\section{Response of a retention-tail extrapolation to changes in the test}

A wafer-level monitor contains $N=2^{20}$ DRAM cells (1~Mbit). The retention time of a cell is the longest pause between writing and reading after which the stored bit is still read correctly. A test records the retention time of each cell that fails within a pause $t_0$; for the remaining cells it establishes that the retention time exceeds $t_0$. From the 25 failures found in such a test we want the expected number of cells that fail at a shorter refresh interval $t$, together with the error of that number.

How does the error respond, in sign and in size, to each of the following changes, made one at a time?
\begin{enumerate}
\item The monitor has four times as many cells.
\item The test pause $t_0$ is doubled.
\item The target interval $t$ is halved.
\item The tail is steeper, with the same number of failures at $t_0$.
\item The test is run at a higher temperature, while the target stays at the original temperature.
\item The weak cells have variable retention time and show their weakness part of the time.
\end{enumerate}
We first derive the estimate and its error. For each change we then predict the response by reasoning and check the prediction by calculation.

\subsection{The estimate and its error}

The cells are taken to be independent, with a common distribution function $F(\tau)$ of the retention time $\tau$ and with $F(t_0)\ll1$. We use the Poisson limit of the binomial distribution, so that the numbers of failures in disjoint time intervals are independent Poisson variables. The expected number of cells with retention time below $\tau$ is assumed to follow a power law,
\begin{equation}
K(\tau)=NF(\tau)=\mu\left(\frac{\tau}{t_0}\right)^{a},\qquad 0<\tau\le t_0 .
\label{eq:tail}
\end{equation}
Here $\mu=K(t_0)$ is the expected number of failures in the test, and $a>0$ is the slope of $\ln K$ against $\ln\tau$. Whenever a change extends the tested range, the power law is assumed to hold over the extended range. Retention times are recorded without error, and in changes 1 to 5 each cell has one fixed retention time at a given temperature.

The density of failures is $K'(\tau)=aK(\tau)/\tau$. The likelihood of finding $k\ge1$ failures at the times $t_1,\dots,t_k$, and no others below $t_0$, is $e^{-\mu}\prod_i K'(t_i)$. Its logarithm is
\begin{equation}
\ell=-\mu+k\ln\mu+k\ln a-aS-\sum_{i=1}^{k}\ln t_i,
\qquad S=\sum_{i=1}^{k}\ln\frac{t_0}{t_i}.
\label{eq:like}
\end{equation}
The first derivatives are $k/\mu-1$ and $k/a-S$. The second derivatives $-k/\mu^2$ and $-k/a^2$ are negative and the mixed derivative vanishes, so the stationary point is the maximum:
\begin{equation}
\hat\mu=k,\qquad
\hat a=\frac{k}{\sum_i\ln(t_0/t_i)},\qquad
\hat K(t)=k\left(\frac{t}{t_0}\right)^{\hat a}.
\label{eq:mle}
\end{equation}
On logarithmic axes the fitted line is anchored at the observed count at $t_0$, and an error in $\hat a$ turns it about that point.

To find the scatter of $\hat K$, note that for given $k$ the unordered times $t_i$ are independent, each with distribution function $(\tau/t_0)^a$. The variable $u_i=a\ln(t_0/t_i)$ therefore exceeds a value $v\ge0$ with probability $e^{-v}$: it is exponentially distributed, with mean 1 and variance 1. The sum $G=\sum_i u_i=aS$ has mean $k$ and variance $k$, and $\hat a=ak/G$. Define the \emph{lever arm} of the extrapolation,
\begin{equation}
x=a\ln\frac{t_0}{t}=\ln\frac{\mu}{K(t)} .
\label{eq:lever}
\end{equation}
It is the number of factors of $e$ by which the expected count falls between the test pause and the target. Dividing $\hat K(t)$ by $K(t)$ gives the logarithmic error
\begin{equation}
D=\ln\frac{\hat K(t)}{K(t)}=\ln\frac{k}{\mu}-x\left(\frac{k}{G}-1\right).
\label{eq:D}
\end{equation}

Write $k=\mu(1+\delta)$ and $G=k(1+\eta)$. The count fluctuation $\delta$ has mean zero and variance $1/\mu$. For each $k$ the fluctuation $\eta$ has mean zero, so it is uncorrelated with $\delta$; its variance is $1/k$, which is $1/\mu$ to leading order. For $\mu\gg1$ we expand to first order and find $\hat a/a-1\simeq-\eta$ and $D\simeq\delta+x\eta$. The slope thus has the relative standard error $1/\sqrt{\mu}$, and the standard deviation of $D$ is
\begin{equation}
\sigma=\sqrt{\frac{1+x^2}{\mu}}
\simeq\sqrt{\frac{1+[\hat a\ln(t_0/t)]^2}{k}} .
\label{eq:sigma}
\end{equation}
The second form replaces the parameters by their estimates. The term 1 comes from the anchor and the term $x^2$ from the slope. Since $\hat K/K=e^{D}$, the quantity $\sigma$ is the relative error of the count when $\sigma\ll1$. For larger $\sigma$, one standard deviation corresponds to multiplying or dividing the count by $e^{\sigma}$. The same $\sigma$ applies to the failure probability per cell, $K(t)/N$, because $N$ is known.

Each of the six changes acts on the scatter through $\mu$ and $x$. Differentiating Eq.~\eqref{eq:sigma} gives the rule of response,
\begin{equation}
d\ln\sigma=-\frac12\,d\ln\mu+\frac{x\,dx}{1+x^2}.
\label{eq:response}
\end{equation}
More failures reduce the error, and a longer lever arm increases it. For reasoning we use the form $\sigma\simeq x/\sqrt{\mu}$, which follows from Eq.~\eqref{eq:sigma} for $x^2\gg1$.

\subsection{The baseline test}

Let the test be run at $T=358$~K with $t_0=512$~ms, and let the target be $t=64$~ms, three doublings below $t_0$. Take as the readings of the exercise $k=25$ and $S=12.5$. Equation~\eqref{eq:mle} gives $\hat a=2$, with a standard error of $0.40$. The failing fraction $k/N$ is 23.8 parts per million. This is also the fraction by which the binomial variance $\mu(1-\mu/N)$ falls short of the Poisson variance at $\mu=k$.

For the predictions we adopt these estimates as the true parameters of a model array and mark its values with the subscript b:
\begin{equation}
\mu_{\mathrm b}=25,\qquad x_{\mathrm b}=4.16,\qquad
K_{\mathrm b}(t)=0.391,\qquad \sigma_{\mathrm b}=0.855.
\label{eq:base}
\end{equation}
Less than one cell of the monitor is expected to fail at the target, and one standard deviation is a factor of $2.35$ in that count. The slope contributes the share $x_{\mathrm b}^2/(1+x_{\mathrm b}^2)$ of the variance, or 94.5 percent.

\subsection{Change 1: four times as many cells}

\paragraph{Reasoning.} A larger monitor samples the same distribution more often. The expected counts at $t_0$ and at $t$ grow by the same factor, so their ratio, and with it the lever arm, is unchanged. Four times as many failures should halve the error.

\paragraph{Calculation.} With $\mu\propto N$ and $dx=0$, Eq.~\eqref{eq:response} gives
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ln N}=-\frac12 .
\label{eq:N}
\end{equation}
The 4~Mbit monitor has $\mu=100$ and $\sigma=0.428$, and the error factor falls to $1.53$. To reach a chosen error $\sigma_{\mathrm g}=0.1$ in this way requires $\mu=(1+x_{\mathrm b}^2)/\sigma_{\mathrm g}^2$, which is $1830$ expected failures, or a monitor of 73.2 Mbit.

\subsection{Change 2: twice the test pause}

\paragraph{Reasoning.} Two effects compete. With slope 2, doubling $t_0$ multiplies the number of failures by four, as in change 1. But the anchor moves away from the target, and the extrapolation now spans four doublings instead of three. The error should change by a factor of about $(4/3)/2=2/3$. It falls, but by less than it does when the same number of failures is obtained from more cells.

\paragraph{Calculation.} The distribution $F$ is fixed, so $d\ln\mu=a\,d\ln t_0$ and $dx=a\,d\ln t_0$. Equation~\eqref{eq:response} becomes
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ln t_0}
=-\frac a2+\frac{ax}{1+x^2}
=-\frac{a\,(x-1)^2}{2\,(1+x^2)} .
\label{eq:t0}
\end{equation}
The derivative is negative for every $x\ne1$, so within the power-law range a longer pause reduces $\sigma$ whatever the starting point. The zero at $x=1$ can be traced to a correlation. A short extension of the test measures the failure density $K'(t_0)=a\mu/t_0$. The fitted value of this density has the relative error $\delta-\eta$, whose covariance with $D\simeq\delta+x\eta$ is $(1-x)/\mu$. At $x=1$ the extension thus measures a quantity whose error is uncorrelated with the error at the target.

At the baseline the derivative is $-0.545$. The full doubling gives $\mu=100$, $x=5.55$ and $\sigma=0.563$. The ratio $\sigma/\sigma_{\mathrm b}=0.659$ agrees with the prediction to within 2 percent. By Eq.~\eqref{eq:N}, the same gain would follow from multiplying the number of cells by $2.31$, although the number of failures has been multiplied by four.

\subsection{Change 3: half the target interval}

\paragraph{Reasoning.} The data and the fitted line are unchanged. The same error in slope now acts over four doublings instead of three, so $\sigma$ should rise by a factor of about $4/3$. The predicted count itself falls by a factor of four.

\paragraph{Calculation.} Here $d\mu=0$ and $dx=-a\,d\ln t$, so
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ln t}=-\frac{ax}{1+x^2},
\label{eq:t}
\end{equation}
which is $-0.455$ at the baseline. At $t=32$~ms the lever arm is $5.55$, the expected count is $0.0977$, and $\sigma=1.13$. The ratio to the baseline is $1.32$, again within 2 percent of the prediction. Restoring the baseline error would take $1.74$ times as many cells.

The first-order absolute error $\sigma K$ responds with the opposite sign. Its logarithmic derivative with respect to $t$ is $a[1-x/(1+x^2)]$, which is positive because $x/(1+x^2)\le1/2$. Halving the target multiplies $\sigma K$ by $0.329$: the count falls faster than its relative error grows.

\subsection{Change 4: a steeper tail}

\paragraph{Reasoning.} Let a second model array have an assumed slope $a=3$ and the same expected number of failures at $t_0$. The relative error of the slope, $1/\sqrt{\mu}$, is unchanged, so its absolute error grows in proportion to $a$. This absolute error is what multiplies $\ln(t_0/t)$. The count error should therefore rise by a factor of about $3/2$, although the steeper tail has fewer failures at the target.

\paragraph{Calculation.} At fixed $\mu$, $t_0$ and $t$ we have $dx=x\,d\ln a$, so
\begin{equation}
\frac{\partial\ln\sigma}{\partial\ln a}=\frac{x^2}{1+x^2}.
\label{eq:a}
\end{equation}
The new values are $x=6.24$, $K(t)=0.0488$ and $\sigma=1.26$. The ratio to the baseline is $1.48$. It lies a little below $3/2$ because the anchor term in Eq.~\eqref{eq:sigma} does not grow.

The sign reverses if we ask for the refresh interval $t_*$ at which the expected count equals a prescribed value $K_*$. Its estimate is $\hat t_*=t_0(K_*/k)^{1/\hat a}$. With $x_*=\ln(\mu/K_*)$ and $1/\hat a=(1+\eta)/a$, we have $\ln(t_0/\hat t_*)=[x_*+\ln(1+\delta)](1+\eta)/a$. To first order, the error of $\ln\hat t_*$ and its standard deviation are
\begin{equation}
\ln\frac{\hat t_*}{t_*}\simeq-\frac{\delta+x_*\eta}{a},\qquad
\sigma_*=\frac1a\sqrt{\frac{1+x_*^2}{\mu}} .
\label{eq:time}
\end{equation}
At fixed $\mu$ and $K_*$ the lever arm $x_*$ does not depend on the slope, so $\sigma_*\propto1/a$. For $K_*=K_{\mathrm b}(t)$, the steeper tail lowers $\sigma_*$ from $0.428$ to $0.285$. It makes the count at a prescribed time less certain and the time for a prescribed count more certain.

\subsection{Change 5: a hotter test}

\paragraph{Reasoning.} Assume that each retention time is proportional to $\exp(E/k_{\mathrm B}T)$, where $k_{\mathrm B}$ is the Boltzmann constant and the activation energy has the assumed value $E=0.6$~eV for all cells. Testing at $T'>T$ then divides all retention times by the factor
\begin{equation}
A=\exp\left[\frac{E}{k_{\mathrm B}}\left(\frac1T-\frac1{T'}\right)\right].
\label{eq:A}
\end{equation}
A pause $t_0$ at $T'$ finds the same cells as a pause $At_0$ at $T$. If $E$ is known, heating is therefore equivalent to change 2 and lowers the error. If $E$ is uncertain, converting the times back to $T$ adds an error that grows with the temperature step. We then expect a gain for a small step and a loss for a sufficiently large one.

\paragraph{Calculation.} Put $y=a\ln A$. The expected number of failures becomes $\mu_{\mathrm b}e^{y}$ and the lever arm becomes $x_{\mathrm b}+y$. For $T'=368$~K the model gives $A=1.70$, $\mu=71.9$ and $x=5.22$. With $E$ known, $\sigma=0.626$, or $0.732$ times the baseline. The gain is smaller than in change 2 because $A<2$.

Now let the value of $E$ used in the conversion have an independent error of mean zero and standard deviation $rE$, assumed to be $0.1$~eV, so that $r=0.167$. The extrapolated count is $k\,[t/(At_0)]^{\hat a}$. An error in $\ln A$ enters its logarithm multiplied by $-a$ to first order, and so contributes a standard deviation $ar\ln A=ry$. The independent variances add:
\begin{equation}
\sigma_{\mathrm{tot}}^2(y)=\frac{1+(x_{\mathrm b}+y)^2}{\mu_{\mathrm b}}\,e^{-y}+r^2y^2 .
\label{eq:tot}
\end{equation}
At $368$~K this gives $\sigma_{\mathrm{tot}}=0.650$, still below the baseline. The derivative of Eq.~\eqref{eq:tot} vanishes where
\begin{equation}
\frac{(x_{\mathrm b}+y-1)^2}{\mu_{\mathrm b}}\,e^{-y}=2r^2y .
\label{eq:opt}
\end{equation}
Since $x_{\mathrm b}>3$, the left side is positive and decreasing for all $y\ge0$, while the right side rises from zero. There is thus a single positive root, and it is a minimum. It lies at $y=2.24$, which corresponds to $T'=380$~K and $\sigma_{\mathrm{tot}}=0.564$. Above this temperature, further heating of the model array yields more failures and a less certain prediction.

How does the best test temperature depend on how well $E$ is known? The figure shows $\sigma_{\mathrm{tot}}$ against $T'$ for $E$ known and for the uncertainty $rE=0.1$~eV, half of it and twice it, with $E=0.6$~eV, $t_0=512$~ms and the target $t=64$~ms at $T=358$~K held fixed. With $E$ known the error falls steadily from the baseline $\sigma_{\mathrm b}$; otherwise it passes through a minimum, which becomes shallower and moves to a lower temperature as the uncertainty grows.

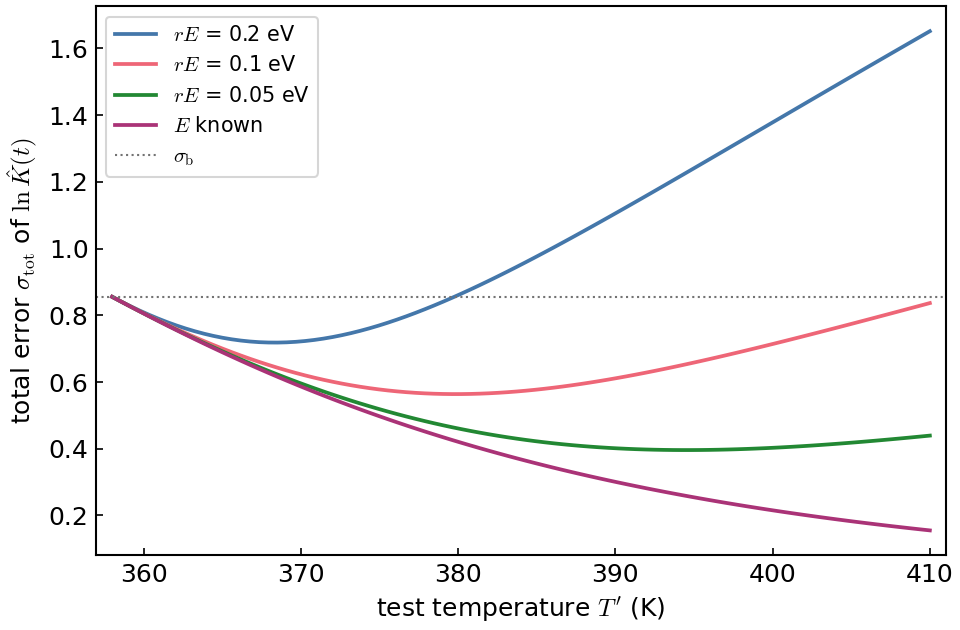

\subsection{Change 6: variable retention time}

\paragraph{Reasoning.} Let each weak cell switch between two states. In the short state its retention time is the one counted by Eq.~\eqref{eq:tail}; in the long state its retention time exceeds $t_0$. Call one complete measurement of the array a pass. We assume that a cell keeps its state during a pass and is in the short state with an assumed probability $q=0.5$, independently of its retention time, of other cells and of earlier passes. The quantity wanted is still $K(t)$, the expected number of cells that fail at $t$ when in the short state.

One pass misses half of the weak cells on average, with no preference for early or late failures. The line on logarithmic axes should therefore move down without turning. The scatter should grow by $\sqrt2$, and the count should in addition be underestimated by a factor of two.

\paragraph{Calculation.} A weak cell is found at least once in $m$ passes with probability
\begin{equation}
p_m=1-(1-q)^m .
\label{eq:pm}
\end{equation}
Each cell found is counted once. By the thinning theorem, independent selection from a Poisson process gives another Poisson process, here with mean count $p_mK(\tau)$. The slope and the lever arm are unchanged, and $\mu$ becomes $p_m\mu_{\mathrm b}$. Equation~\eqref{eq:mle} now estimates $p_mK(t)$, so that $D$ acquires the offset $\ln p_m$. With the scatter taken to first order,
\begin{equation}
\sigma=\frac{\sigma_{\mathrm b}}{\sqrt{p_m}},\qquad
\langle D^2\rangle=\frac{\sigma_{\mathrm b}^2}{p_m}+(\ln p_m)^2 .
\label{eq:vrt}
\end{equation}
One pass gives $\mu=12.5$, $\sigma=1.21$ and an offset of $-0.693$, for a root-mean-square error of $1.39$. With 4 passes, $p_m=0.938$, the offset shrinks to $-0.0645$, and the root-mean-square error is $0.886$, within 5 percent of the baseline.

The offset does not depend on $N$. A larger monitor reduces the first term of $\langle D^2\rangle$ and leaves the second as it is. Nor can a single pass reveal the offset, because its data have the same distribution as those from an array of stable cells with $q$ times as many weak ones. Repeated passes reduce the offset, and if $q$ is known, dividing $\hat K$ by $p_m$ removes it.

\subsection{The responses at finite count}

The predictions rest on an expansion for $\mu\gg1$, while the baseline has 25 failures. We can check them by taking the moments of Eq.~\eqref{eq:D} without expanding. As a sum of $k$ independent exponential variables, $G$ has the density $G^{k-1}e^{-G}/(k-1)!$. For $k\ge3$, integration gives $\langle G^{-1}\rangle=1/(k-1)$ and $\langle G^{-2}\rangle=1/[(k-1)(k-2)]$. The mean of $\hat a$ at given $k$ is therefore $ak/(k-1)$, which is 4.2 percent above $a$ for the baseline count. The mean and variance of $D$ at given $k$ are
\begin{equation}
d_k=\ln\frac{k}{\mu}-\frac{x}{k-1},\qquad
v_k=\frac{x^2k^2}{(k-1)^2(k-2)} .
\label{eq:cond}
\end{equation}
The variance diverges for $k=1$ and $k=2$, so we restrict the average to tests with at least three failures. By the law of total variance, the standard deviation $s$ of $D$ then satisfies
\begin{equation}
s^2=\sum_{k\ge3}w_k\,(v_k+d_k^2)-\Bigl(\sum_{k\ge3}w_kd_k\Bigr)^2,
\qquad
w_k=\frac{e^{-\mu}\mu^k/k!}{1-e^{-\mu}(1+\mu+\mu^2/2)} .
\label{eq:finite}
\end{equation}
At the baseline $s_{\mathrm b}=0.963$. The mean of $D$ is $-0.202$; it is negative, and its magnitude is less than a quarter of $s_{\mathrm b}$. Table~\ref{tab:response} compares $s$ with $\sigma$ for all six changes.

\begin{table}[ht]
\centering
\caption{Scatter of $\ln\hat K(t)$ in the model array: $\sigma$ from Eq.~\eqref{eq:sigma} and $s$ from Eq.~\eqref{eq:finite}. Row 5 takes $E$ as known. Row 6 gives the scatter about the mean and excludes the offset $\ln q$.}
\label{tab:response}
\begin{tabular}{lcccccc}
\hline
Change & $\mu$ & $x$ & $\sigma$ & $\sigma/\sigma_{\mathrm b}$ & $s$ & $s/s_{\mathrm b}$\\
\hline
Baseline & 25 & 4.16 & 0.855 & 1 & 0.963 & 1\\
1. Four times the cells & 100 & 4.16 & 0.428 & 0.500 & 0.439 & 0.456\\
2. Twice the pause & 100 & 5.55 & 0.563 & 0.659 & 0.579 & 0.601\\
3. Half the target & 25 & 5.55 & 1.13 & 1.32 & 1.27 & 1.32\\
4. Slope 3 & 25 & 6.24 & 1.26 & 1.48 & 1.42 & 1.48\\
5. Test at 368 K & 71.9 & 5.22 & 0.626 & 0.732 & 0.650 & 0.675\\
6. Switching cells, one pass & 12.5 & 4.16 & 1.21 & 1.41 & 1.62 & 1.68\\
\hline
\end{tabular}
\end{table}

All six predicted signs hold at finite count. In each row $s$ exceeds $\sigma$: by 2.7 percent for the larger monitor, by 13 percent at the baseline, and by 34 percent for one pass over switching cells. Changes 3 and 4 leave $\mu$ fixed, and their ratios to the baseline agree with the first-order ratios to within 1 percent. The other changes alter $\mu$, and their effect is stronger than Eq.~\eqref{eq:sigma} predicts: changes 1, 2 and 5 reduce the scatter by a larger factor, and change 6 increases it by a larger factor.